# The curved Kissinger plot of a fragile undercooled liquid

## Problem 1. The peak of the crystallisation signal

**Lecturer:** A film starts fully amorphous at the absolute temperature $T_s$ and is heated at a constant rate $\phi=dT/dt>0$. We take its temperature to be uniform and equal to the one the calorimeter records. Its crystallised fraction $x$ obeys first-order kinetics,

$$\frac{dx}{dt}=K(T)\,(1-x), \tag{1}$$

where the rate constant $K$ is positive and smooth, with $dK/dT>0$. We take the heat of crystallisation to be constant, so the signal above the baseline is proportional to $dx/dt$. Find the temperature $T_p$ at which the signal peaks. Apply the result to the Arrhenius law $K=A\exp(-E/kT)$, where $A$ and $E$ are positive constants and $k$ is Boltzmann's constant.

### Solution

**Student:** I don't see how to locate the peak without knowing $x$, and $x$ depends on the whole ramp. Separating the variables in (1) gives

$$1-x=\exp\left[-\frac{1}{\phi}\int_{T_s}^{T}K(T')\,dT'\right], \tag{2}$$

so that integral should enter the answer.

**Lecturer:** Differentiate (1) first. Write $g=d\ln K/dT$, which is positive. Along the ramp $dK/dt=\phi gK$, while $d(1-x)/dt=-K(1-x)$. The product rule gives

$$\frac{d^2x}{dt^2}=(1-x)\,K\,(\phi g-K)=(1-x)\,Kg\,[\phi-\Phi(T)],\qquad \Phi\equiv\frac{K}{g}. \tag{3}$$

Your integral sits in the factor $1-x$, which by (2) is positive at every finite temperature. It cannot move the zero of the right side. The signal is stationary where

$$\phi=\Phi(T_p)=\frac{K(T_p)}{g(T_p)}. \tag{4}$$

**Student:** A stationary point could be a minimum, and there could be several.

**Lecturer:** Then we add the premise that $\Phi$ increases strictly and passes through the value $\phi$ during the ramp. The bracket in (3) is positive before that crossing and negative after it, so the signal has a single maximum.

For the Arrhenius law $g=E/kT^2$, and $\Phi=(kA/E)\,T^2\exp(-E/kT)$ is a product of positive increasing factors. Taking the logarithm of (4) gives

$$\ln\frac{\phi}{T_p^2}=\ln\frac{kA}{E}-\frac{E}{kT_p}. \tag{5}$$

The Kissinger plot is the graph of $y=\ln(\phi/T_p^2)$ against $s=1/T_p$, with one point for each heating rate. We take logarithms of dimensional quantities in fixed units; changing those units adds a constant to $y$ and leaves the slope unchanged. By (5), an Arrhenius law gives a straight line of slope $-E/k$.

## Problem 2. What the slope measures

**Lecturer:** For a general rate law, define two energies. The local activation energy describes the rate constant, and the apparent energy describes the Kissinger plot:

$$E_{\rm loc}(T)=-k\,\frac{d\ln K}{d(1/T)}=kT^2g,\qquad E_{\rm app}(T_p)=-k\,\frac{dy}{ds}. \tag{6}$$

Find the relation between them.

### Solution

**Student:** They should be equal. Over a narrow interval I can replace any smooth rate law by an Arrhenius law, and then (5) returns its energy.

**Lecturer:** An Arrhenius law has two constants, so you can match $K$ and its first derivative at one temperature. That matches $\Phi$, and with it the position of one point on the plot. The slope of the plot involves $d\Phi/dT$ and hence the second derivative of $K$, which you have not matched.

Put $g=E_{\rm loc}/kT^2$ into (4):

$$\frac{\phi}{T_p^2}=\frac{k\,K(T_p)}{E_{\rm loc}(T_p)}. \tag{7}$$

Take the logarithm and use $d/ds=-T_p^2\,d/dT_p$. The term $\ln K$ contributes $kT_p^2g=E_{\rm loc}$, and the denominator contributes a second term:

$$E_{\rm app}=E_{\rm loc}(T_p)-kT_p^2\left.\frac{d\ln E_{\rm loc}}{dT}\right|_{T_p}. \tag{8}$$

**Student:** So my replacement treated the denominator of (7) as a constant.

**Lecturer:** Yes. The two energies agree where $E_{\rm loc}$ is stationary. Where $E_{\rm loc}$ falls with temperature, the second term is positive and the Kissinger slope overstates the local activation energy.

## Problem 3. The peak of a fragile liquid

**Lecturer:** Now let the film be an undercooled liquid whose rate constant follows the Vogel–Fulcher–Tammann law throughout the ramp,

$$K=K_0\exp\left(-\frac{B}{T-T_0}\right),\qquad T\ge T_s>T_0. \tag{9}$$

The prefactor $K_0$ and the temperatures $B$ and $T_0$ are positive constants. Assume that the structural relaxation time $\tau$ is proportional to $1/K$, and define the glass temperature $T_g>T_0$ as the temperature at which $\tau$ has a chosen reference value. The fragility index is $m=d\log_{10}\tau/d(T_g/T)$, evaluated at $T_g$.

(a) Show how $T_0$ controls the fragility. (b) Find $T_p$ as a function of $\phi$.

### Solution

**Lecturer:** For (a), differentiate the logarithm of (9):

$$g=\frac{B}{(T-T_0)^2},\qquad E_{\rm loc}=\frac{kB\,T^2}{(T-T_0)^2}. \tag{10}$$

Since $\ln\tau$ is $-\ln K$ plus a constant, the definition of $m$ gives

$$m=\frac{E_{\rm loc}(T_g)}{kT_g\ln 10}=\frac{m_0}{1-T_0/T_g},\qquad m_0=\frac{B}{(T_g-T_0)\ln 10}.$$

**Student:** At fixed $T_g$ and $T_0$, this $m$ is proportional to $B$. Why single out $T_0$?

**Lecturer:** Because $m_0$ equals $\log_{10}[K_0/K(T_g)]$, the number of decades between the rate at $T_g$ and the prefactor. Compare liquids with the same $T_g$ and the same $m_0$. The limit $T_0\to0$ is an Arrhenius law with $m=m_0$, and $m$ grows without bound as $T_0$ approaches $T_g$. We call a liquid the more fragile, the larger its ratio $m/m_0$, and this ratio is fixed by $T_0/T_g$.

For (b), write $\theta=T_p-T_0$ and insert (9) and (10) into (4):

$$\phi=\frac{K_0}{B}\,\theta^2\exp\left(-\frac{B}{\theta}\right). \tag{11}$$

**Student:** You still owe me the premise that $\Phi$ increases.

**Lecturer:** The right side of (11) is $\Phi(T_p)$, and its logarithmic derivative is

$$\frac{d\ln\phi}{dT_p}=\frac{B}{\theta^2}+\frac{2}{\theta}=\frac{B+2\theta}{\theta^2}>0. \tag{12}$$

By (11), $\Phi$ itself tends to zero as $\theta\to0$ and grows without bound at large $\theta$. Each heating rate above $\Phi(T_s)$ therefore gives a single peak, and a faster ramp puts that peak at a higher temperature.

To invert (11), set $z=B/\theta$, so that $z^2e^z=K_0B/\phi$. Take the square root and halve it:

$$\frac z2\,e^{z/2}=\frac12\sqrt{\frac{K_0B}{\phi}}.$$

The principal branch of Lambert's function is defined by $W(a)\,e^{W(a)}=a$, with $W>0$ for $a>0$. Hence

$$z=2W\!\left(\frac12\sqrt{\frac{K_0B}{\phi}}\right),\qquad T_p=T_0+\frac{B}{z}. \tag{13}$$

**Student:** The starting temperature has dropped out. Yet a ramp that starts lower has more time to crystallise the film.

**Lecturer:** That extra time lowers $1-x$ by the same factor at all later temperatures, as (2) shows. It scales down the height of the peak and leaves its position in place.

## Problem 4. The apparent energy and the curvature

**Lecturer:** Find $E_{\rm app}$ for the law (9). Determine how it changes with $T_p$ and with $\phi$, and which way the Kissinger plot bends.

### Solution

**Student:** I can use (8). From (10),

$$\frac{d\ln E_{\rm loc}}{dT}=\frac{2}{T}-\frac{2}{T-T_0}=-\frac{2T_0}{T(T-T_0)}.$$

Multiplying by $-kT_p^2$ and adding $E_{\rm loc}$ gives

$$\boxed{E_{\rm app}=k\left[\frac{B\,T_p^2}{(T_p-T_0)^2}+\frac{2T_0T_p}{T_p-T_0}\right]} \tag{14}$$

But I distrust the second term. It doesn't contain $B$, so it can't come from the exponential.

**Lecturer:** It comes from the factor in front of the exponential. Divide (11) by $T_p^2$ and take the logarithm:

$$y=\ln\frac{K_0}{B}-\frac{B}{T_p-T_0}+2\ln\left(1-\frac{T_0}{T_p}\right).$$

Apply $kT_p^2\,d/dT_p$. The middle term gives the first term of (14). The last term gives $2kT_p^2\,[1/(T_p-T_0)-1/T_p]$, which is your second term. The peak condition supplies $(T_p-T_0)^2$, the Kissinger ordinate divides by $T_p^2$, and the two cancel when $T_0=0$. In that limit (14) becomes the constant $kB$, as (5) requires.

The ratio of the second term to the first is

$$\frac{E_{\rm app}-E_{\rm loc}}{E_{\rm loc}}=\frac{2T_0\,\theta}{B\,T_p}=\frac{2}{z}\,\frac{T_0}{T_p}<\frac{2}{z}. \tag{15}$$

**Student:** Both numerators in (14) grow with $T_p$. It isn't obvious to me that the energy falls.

**Lecturer:** Both terms depend on $T_p$ through the single variable $u=T_p/(T_p-T_0)$, which exceeds 1:

$$E_{\rm app}=k\,(Bu^2+2T_0u),\qquad \frac{du}{dT_p}=-\frac{T_0}{\theta^2}.$$

The energy rises with $u$, and $u$ falls with $T_p$. The chain rule, followed by division by (12), gives

$$\frac{dE_{\rm app}}{dT_p}=-\frac{2kT_0\,(Bu+T_0)}{\theta^2}<0,\qquad \frac{dE_{\rm app}}{d\ln\phi}=-\frac{2kT_0\,(Bu+T_0)}{B+2\theta}<0. \tag{16}$$

So the apparent energy falls as the peak temperature and the heating rate increase.

**Student:** Could a fast enough ramp then drive it to zero?

**Lecturer:** Not under the law (9). Since $u>1$, the energy stays above $k(B+2T_0)$, which is the limit of (14) at large $T_p$.

For the curvature, differentiate $dy/ds=-E_{\rm app}/k$ once more:

$$\frac{d^2y}{ds^2}=\frac{T_p^2}{k}\,\frac{dE_{\rm app}}{dT_p}=-2T_0u^2\,(Bu+T_0)<0. \tag{17}$$

The plot is strictly concave. It is steep on the cold side, where $s$ is large and the ramps are slow, and flatter on the hot side. The curvature vanishes as $T_0\to0$, so the parameter that makes the liquid fragile is also the one that bends the plot.

## Problem 5. Straight lines on a curved plot

**Lecturer:** Two heating rates $\phi_1<\phi_2$ give peaks at $T_1<T_2$, with coordinates $(s_1,y_1)$ and $(s_2,y_2)$ on the plot.

(a) Interpret the energy obtained from the chord through the two points, and bound the gap between chord and curve. (b) Extend the tangent at the slow point to the rate $\phi_2$, and find the sign of the error in the predicted peak temperature. (c) Find coordinates in which the plot is straight.

### Solution

**Lecturer:** For (a), integrate the definition (6) from $s_2$ to $s_1$, noting that $s_2<s_1$:

$$E_{\rm ch}\equiv k\,\frac{y_2-y_1}{s_1-s_2}=\frac{1}{s_1-s_2}\int_{s_2}^{s_1}E_{\rm app}\,ds. \tag{18}$$

The chord energy is the mean of $E_{\rm app}$ over the interval in $1/T_p$. By (16) it lies strictly between $E_{\rm app}(T_2)$ and $E_{\rm app}(T_1)$, so its value depends on the heating rates you choose.

**Student:** But if the points in between fall on that chord within my scatter, haven't I shown that the law is Arrhenius?

**Lecturer:** You have shown that the gap is smaller than your scatter. The error theorem for linear interpolation bounds the gap by one eighth of the squared interval times the largest magnitude of the second derivative. By (17) that magnitude is largest at the cold end, where $u=u_1=T_1/(T_1-T_0)$. Thus

$$0\le y-y_{\rm chord}\le\tfrac14\,T_0\,u_1^2\,(Bu_1+T_0)\,(s_1-s_2)^2. \tag{19}$$

The bound shrinks as the square of the interval, so a narrow enough range of heating rates hides the curvature under any fixed scatter.

For (b), write $E_1=E_{\rm app}(T_1)$. The tangent is $y_{\rm lin}=y_1-(E_1/k)(s-s_1)$. It assigns to a peak at temperature $T$ the heating rate

$$\phi_{\rm lin}(T)=\phi_1\left(\frac{T}{T_1}\right)^2\exp\left[\frac{E_1}{k}\left(\frac1{T_1}-\frac1T\right)\right], \tag{20}$$

and the predicted peak $T_{\rm lin}$ solves $\phi_{\rm lin}(T_{\rm lin})=\phi_2$.

**Student:** The tangent keeps too high an energy. A higher barrier should delay crystallisation, so I expect $T_{\rm lin}>T_2$.

**Lecturer:** The line is pinned at the slow point, so a higher energy means a rate that climbs faster from there. A strictly concave curve lies below its tangent away from the point of contact, which gives $\phi_{\rm lin}(T_2)>\phi_2$. Since $\phi_{\rm lin}$ increases with $T$, it reaches $\phi_2$ before $T_2$. Therefore $T_{\rm lin}<T_2$: the straight line predicts too cold a peak.

**Student:** For (c), then, I should measure temperature from $T_0$. Equation (11) becomes

$$\ln\frac{\phi}{(T_p-T_0)^2}=\ln\frac{K_0}{B}-\frac{B}{T_p-T_0},$$

a straight line in $1/(T_p-T_0)$ whose slope gives $B$ and whose intercept then gives $K_0$. But I need $T_0$ before I can draw it.

**Lecturer:** You adjust $T_0$ until the points are collinear. That takes at least three heating rates, because two points lie on a line for any trial value.

## Problem 6. A model GeTe film on a chip calorimeter at 1000 K/s

**Lecturer:** We represent a GeTe film on a chip calorimeter by a model film that obeys (1) and (9), with the assumed parameters $K_0$ = 1 × 10¹² s⁻¹, $B$ = 5000 K and $T_0$ = 300 K. The results belong to this model and are not material data for GeTe. Each ramp starts at $T_s$ = 400 K.

(a) Find the peak temperature and the apparent energy at $\phi_2$ = 1000 K/s. (b) Compare them with the prediction of the tangent at $\phi_1$ = 0.1 K/s. (c) Use the tangent at $\phi_2$ to predict the time in which half of an amorphous film crystallises at $T_h$ = 430 K, and compare it with the time given by (9).

### Solution

**Lecturer:** The threshold $\Phi(T_s)$ is 3.9 × 10⁻¹⁰ K/s, below both heating rates, so each ramp contains its peak. At the fast rate $K_0B/\phi_2$ = 5.0 × 10¹², and (13) gives $z$ = 22.97. The peak lies $\theta$ = 217.7 K above $T_0$, at $T_2$ = 517.7 K.

**Student:** At that speed, does the film have time to crystallise appreciably before the peak?

**Lecturer:** By (4), the time constant at the peak is $1/K=\theta^2/(B\phi_2)$, or 9.47 ms. Evaluating the integral in (2) up to $T_2$ gives a crystallised fraction of 0.60.

Now use (14) with $u$ = 2.378. The first term is $E_{\rm loc}$ = 2.44 eV and the second is 0.12 eV, or 5.0 percent of the first, in agreement with (15). The apparent energy is $E_{\rm app}$ = 2.56 eV. Multiplying (16) by $\ln 10$ shows that it is falling at this point by 0.27 eV per decade of heating rate.

The same steps at other rates give:

| $\phi$ (K/s) | $T_p$ (K) | $E_{\rm loc}$ (eV) | $E_{\rm app}$ (eV) |
|---|---|---|---|
| 0.1 | 458.5 | 3.61 | 3.76 |
| 1 | 470.1 | 3.29 | 3.43 |
| 10 | 483.6 | 2.99 | 3.13 |
| 100 | 499.2 | 2.71 | 2.84 |
| 1000 | 517.7 | 2.44 | 2.56 |
| 10000 | 539.7 | 2.18 | 2.30 |

**Student:** With the energy changing that much, surely I would see the bend from the slow runs alone.

**Lecturer:** Apply (19) to the first two rows. The ordinate changes by 2.25 between them, while the curve departs from its chord by at most 0.027. A scatter in $y$ larger than that would hide the bend.

For (b), the slow point has $T_1$ = 458.5 K and $E_1$ = 3.76 eV. Solving (20) for the fast rate gives $T_{\rm lin}$ = 506.5 K, which is 11.1 K below the model's peak. According to the tangent, reaching $T_2$ would take a ramp 6.7 times as fast as the one that does reach it.

**Student:** Then I'll use the chord, which passes through both peaks.

**Lecturer:** Equation (18) gives $E_{\rm ch}$ = 3.10 eV. That line reproduces the two peak temperatures, but its energy is too low at the slow end and too high at the fast end.

The inverse peak temperature runs along the horizontal axis of the model's Kissinger plot, drawn for $K_0$ = 1 × 10¹² s⁻¹, $B$ = 5000 K and $T_0$ = 300 K, with the peaks at $\phi_1$ = 0.1 K/s and $\phi_2$ = 1000 K/s marked. The concave curve flattens towards the hot side and falls away from the tangent at the slow point, which lies 1.9 above it in $y$ at $T_2$. The chord meets the curve at both peaks and lies below it in between.

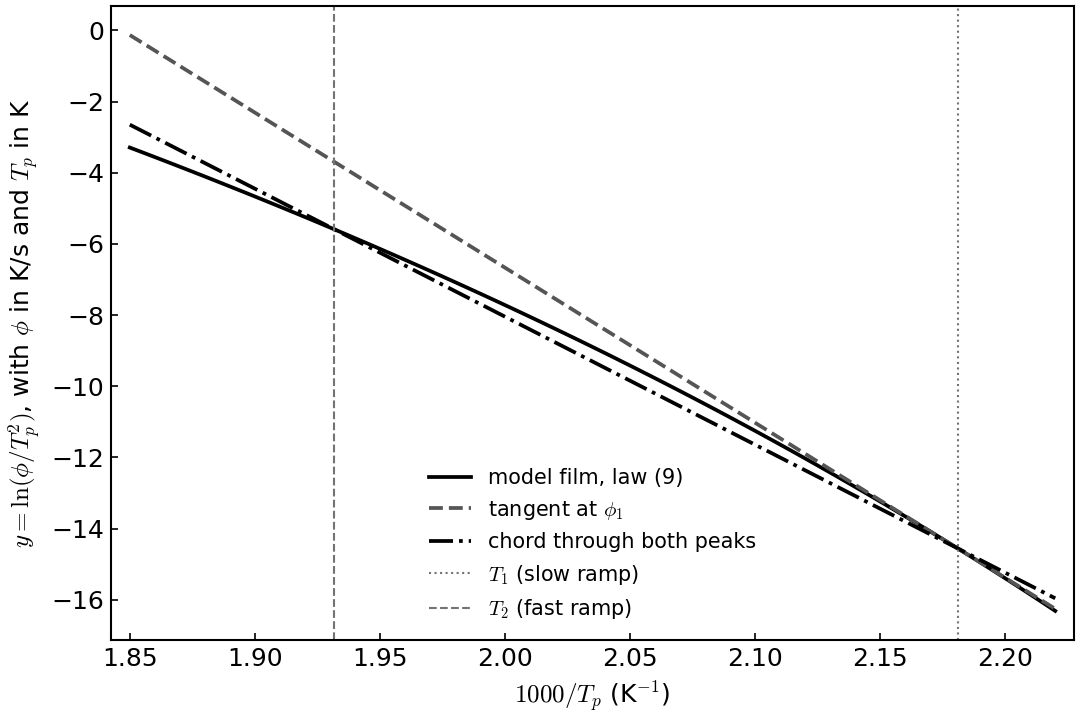

For (c), read the tangent at the fast point as an Arrhenius law with energy $E_2=E_{\rm app}(T_2)$. Equation (5) fixes its prefactor, so that

$$K_{\rm A}(T)=\frac{\phi_2E_2}{kT_2^2}\exp\left[-\frac{E_2}{k}\left(\frac1T-\frac1{T_2}\right)\right].$$

At constant temperature (1) gives $x=1-e^{-Kt}$, and half of the film has crystallised after $t_{1/2}=(\ln2)/K$.

**Student:** At $T_h$ I get 750 s from $K_{\rm A}$ and 3.5 × 10⁴ s from (9). So the tangent underestimates the lifetime of the amorphous state, although its energy exceeds $E_{\rm loc}$ at the peak?

**Lecturer:** It exceeds $E_{\rm loc}$ at $T_2$, but $E_{\rm loc}$ grows on cooling, and by (10) it has reached 4.71 eV at $T_h$. The tangent keeps its energy fixed over that whole interval. The 2.56 eV obtained at 1000 K/s is the local slope of the model's Kissinger plot at 517.7 K, and using it as a constant barrier down to 430 K makes the half-crystallisation time too short by a factor of 47.